\section*{Radiative attachment from photodetachment: where does the wavelength ratio come from?}

\textbf{Question.} I am modelling a hydrogen process plasma and need the cross section for radiative attachment, $e^-+\mathrm{H}\to\mathrm{H}^-+\gamma$. What I have is a cross section for the reverse process, photodetachment of $\mathrm{H}^-$. My notes on inverse photoemission say that the inverse and direct cross sections are in the ratio $(\lambda_e/\lambda_\gamma)^2$ ``per matching spin and polarisation channel''. How does this follow, and what does it become for total cross sections with unpolarised particles?

\bigskip
\textbf{Answer.} The ratio follows from time reversal, which makes the two squared matrix elements equal, and from the different fluxes and densities of final states. For unpolarised total cross sections there is an additional factor $1/2$.

\subsection*{Premises and conventions}

\begin{itemize}
\item The atom and the ion are at rest and infinitely heavy. The atom is in its $1s$ state before attachment and after detachment.
\item The electron is nonrelativistic, with mass $m$, wave vector $\mathbf k$ and energy $E=\hbar^2k^2/2m>0$ far from the atom. The photon has wave vector $\mathbf q$, polarisation $\boldsymbol\epsilon$ and energy $\hbar\omega=\hbar cq$.
\item The coupling $H'$ to the radiation field acts once (golden rule). There is no static magnetic field, so the full Hamiltonian is invariant under time reversal.
\item The ion is in a nondegenerate electronic state of zero angular momentum. The proton spin is a spectator and is not counted.
\item States are normalised in a large box of volume $V$.
\end{itemize}

Let $A$ be the energy needed to detach the electron. Energy conservation reads the same in both directions:
\begin{equation}
\hbar\omega=E+A .
\end{equation}
A given $E$ therefore fixes the same pair $k,q$ for both processes.

\subsection*{Step 1: the matrix elements}

Let $\mu=(m_{\rm atom},m_{\rm free})$ label the spin projections of the atomic and the free electron. Attachment starts from a scattering state $|\psi^{+}_{\mathbf k\mu}\rangle$, a plane wave plus outgoing waves. Detachment ends in $|\psi^{-}_{\mathbf k\mu}\rangle$, a plane wave plus incoming waves. Because these states differ, hermiticity of $H'$ alone does not connect the two amplitudes. Time reversal $\Theta$ does. It reverses momenta and spins and exchanges incoming with outgoing waves, so that, up to phases,
\begin{equation}
\Theta|\psi^-_{\mathbf k\mu}\rangle=|\psi^+_{-\mathbf k,-\mu}\rangle,\qquad
\Theta|\mathrm{H}^-;\mathbf q\boldsymbol\epsilon\rangle=|\mathrm{H}^-;-\mathbf q\,\boldsymbol\epsilon^*\rangle .
\end{equation}
Since $\Theta$ is antiunitary, $\langle a|b\rangle=\langle\Theta b|\Theta a\rangle$. Since it also commutes with the hermitian operator $H'$, we have $\langle a|H'|b\rangle=\langle\Theta b|H'|\Theta a\rangle$. Hence
\begin{equation}
\left|\langle\psi^-_{\mathbf k\mu}|H'|\mathrm{H}^-;\mathbf q\boldsymbol\epsilon\rangle\right|^2
=\left|\langle\mathrm{H}^-;-\mathbf q\,\boldsymbol\epsilon^*|H'|\psi^+_{-\mathbf k,-\mu}\rangle\right|^2\equiv|M|^2 .
\end{equation}
These two reversed transitions are the ``matching channels''.

\subsection*{Step 2: the densities of final states}

The box holds $V\,d^3k/(2\pi)^3$ plane waves in $d^3k$. Per unit energy and solid angle, for one spin state or one polarisation, this gives
\begin{equation}
\rho_e=\frac{Vk^2}{(2\pi)^3}\left(\frac{dE}{dk}\right)^{-1}=\frac{Vmk}{8\pi^3\hbar^2},
\qquad
\rho_\gamma=\frac{Vq^2}{(2\pi)^3}\,\frac{1}{\hbar c}=\frac{Vq^2}{8\pi^3\hbar c}.
\end{equation}

\subsection*{Step 3: the differential cross sections}

A cross section is the golden-rule rate divided by the incident flux. One photon in the box has flux $c/V$, so for detachment
\begin{equation}
\frac{d\sigma_{\rm det}}{d\Omega_k}=\frac{V}{c}\,\frac{2\pi}{\hbar}|M|^2\rho_e
=\frac{V^2mk}{4\pi^2\hbar^3c}\,|M|^2 .
\end{equation}
One electron in the box has flux $\hbar k/(mV)$, so for attachment
\begin{equation}
\frac{d\sigma_{\rm att}}{d\Omega_q}=\frac{mV}{\hbar k}\,\frac{2\pi}{\hbar}|M|^2\rho_\gamma
=\frac{V^2mq^2}{4\pi^2\hbar^3c\,k}\,|M|^2 .
\end{equation}
The volume cancels within each expression, because $|M|^2$ contains $1/V$ from the electron wave and $1/V$ from the photon mode. Dividing, and using $k=2\pi/\lambda_e$ and $q=2\pi/\lambda_\gamma$, we get
\begin{equation}
\boxed{\;\frac{d\sigma_{\rm att}/d\Omega_q}{d\sigma_{\rm det}/d\Omega_k}
=\frac{q^2}{k^2}=\left(\frac{\lambda_e}{\lambda_\gamma}\right)^2
=\frac{(\hbar\omega)^2}{2mc^2E}\;}
\end{equation}
for matching channels. The last form follows from $q=\hbar\omega/\hbar c$ and $\hbar^2k^2=2mE$.

This is the relation in your notes. The same steps hold for another heavy target at rest, provided the labels of its states are reversed too. For a model target whose level lies an assumed 5 eV below the vacuum level, the factor is 19.6 parts per million at a photon energy of 10 eV (ultraviolet) and 1.47 parts per thousand at 1500 eV (X-ray).

\subsection*{Step 4: total cross sections for unpolarised particles}

We average over initial labels and sum over final ones. Detachment has two initial polarisations, and attachment has $2\times2=4$ initial spin states:
\begin{equation}
\sigma_{\rm det}=\frac12\sum_{\boldsymbol\epsilon,\mu}\int d\Omega_k\,\frac{d\sigma_{\rm det}}{d\Omega_k},
\qquad
\sigma_{\rm att}=\frac14\sum_{\mu,\boldsymbol\epsilon}\int d\Omega_q\,\frac{d\sigma_{\rm att}}{d\Omega_q}.
\end{equation}
With the ion isotropic and the spins unpolarised, neither total depends on the direction of the incoming beam. Integrating each over that direction therefore multiplies it by $4\pi$. Both right-hand sides then contain a sum over all $\boldsymbol\epsilon,\mu$ and an integral over all directions of $\mathbf k$ and $\mathbf q$. Reversing the labels maps this full set onto itself, so the boxed relation can be inserted term by term:
\begin{equation}
4\pi\,\sigma_{\rm att}=\frac14\,\frac{q^2}{k^2}\sum_{\boldsymbol\epsilon,\mu}\int d\Omega_q\int d\Omega_k\,\frac{d\sigma_{\rm det}}{d\Omega_k}
=\frac14\,\frac{q^2}{k^2}\,\bigl(2\cdot4\pi\,\sigma_{\rm det}\bigr).
\end{equation}
Therefore
\begin{equation}
\boxed{\;\sigma_{\rm att}(E)=\frac{q^2}{2k^2}\,\sigma_{\rm det}(\hbar\omega)
=\frac{(\hbar\omega)^2}{4mc^2E}\,\sigma_{\rm det}(\hbar\omega),\qquad \hbar\omega=E+A\;}
\end{equation}

\subsection*{Checking the factor 1/2}

Add two premises for this check: the dipole approximation and a spin-independent coupling. The ion is a spin singlet, so the electron pair must be a singlet as well. By rotational symmetry the vector matrix element between the isotropic ion and the state with electron direction $\hat{\mathbf k}$ points along $\hat{\mathbf k}$. Hence $|M|^2\propto|\boldsymbol\epsilon\cdot\hat{\mathbf k}|^2$.

For detachment, the integral over electron directions at either polarisation is
\begin{equation}
\int d\Omega_k\,|\boldsymbol\epsilon\cdot\hat{\mathbf k}|^2=\frac{4\pi}{3}.
\end{equation}
For attachment, the two polarisations are transverse to $\hat{\mathbf q}$, so
\begin{equation}
\int d\Omega_q\sum_{\boldsymbol\epsilon}|\boldsymbol\epsilon\cdot\hat{\mathbf k}|^2
=\int d\Omega_q\left[1-(\hat{\mathbf q}\cdot\hat{\mathbf k})^2\right]=\frac{8\pi}{3}.
\end{equation}
One of the four spin states of an unpolarised pair is the singlet. The ratio of the spin and angular factors is thus
\begin{equation}
\frac{\frac14\cdot\frac{8\pi}{3}}{\frac{4\pi}{3}}=\frac12 ,
\end{equation}
in agreement with Step 4.

\subsection*{Numbers for your plasma}

Take an electron energy $E=$ 1 eV. For a model of the ion, assume a detachment energy $A=$ 0.75 eV and a total photodetachment cross section of 0.4 \AA$^2$ at the matching photon energy. That photon energy is
\begin{equation}
\hbar\omega=E+A ,
\end{equation}
which gives 1.75 eV. The wavelengths are $\lambda_e=$ 1.23 nm and $\lambda_\gamma=$ 708 nm. Their squared ratio, the factor for matching channels, is 3.00 parts per million. Half of it, 1.50 parts per million, converts the unpolarised total cross sections. The model's radiative attachment cross section is then
\begin{equation}
\sigma_{\rm att}=\frac{(\hbar\omega)^2}{4mc^2E}\,\sigma_{\rm det},
\end{equation}
or 59.9 barn, where 1 barn is $10^{-28}\,\mathrm{m}^2$.

The ratio of the attachment to the detachment cross section is plotted against the electron energy $E$, for matching channels and for unpolarised totals, with the detachment energy held at $A=$ 0.75 eV. Both curves have their minimum at $E=A$ and rise towards lower and higher energies. The curve for unpolarised totals lies a factor of 2 below the other throughout.

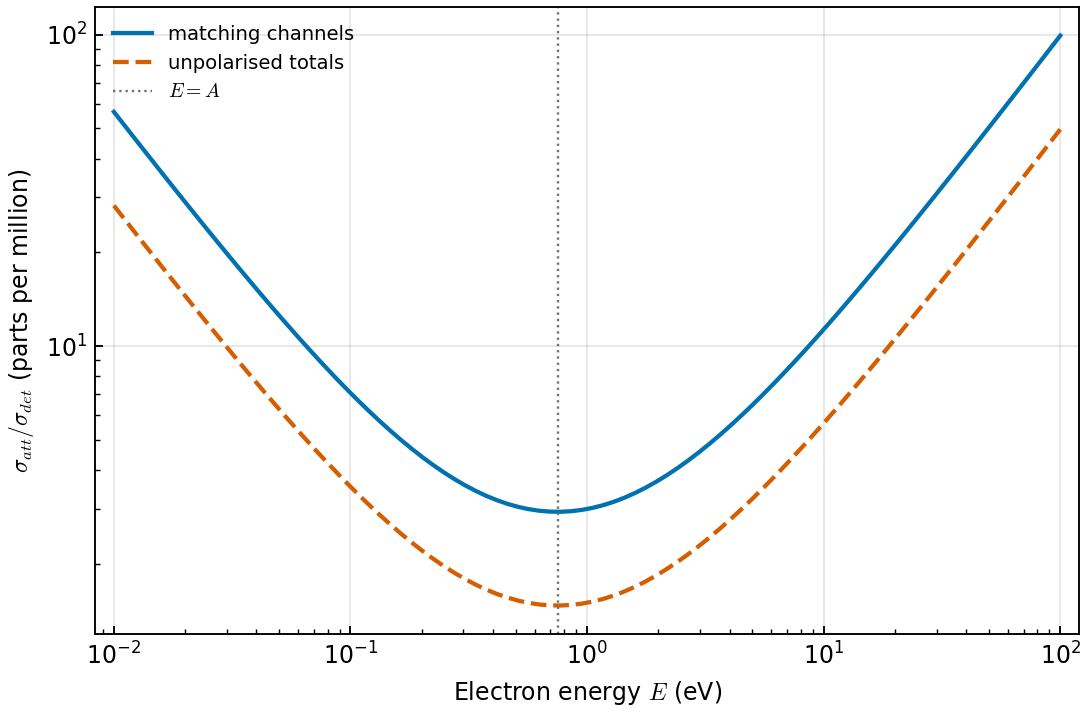

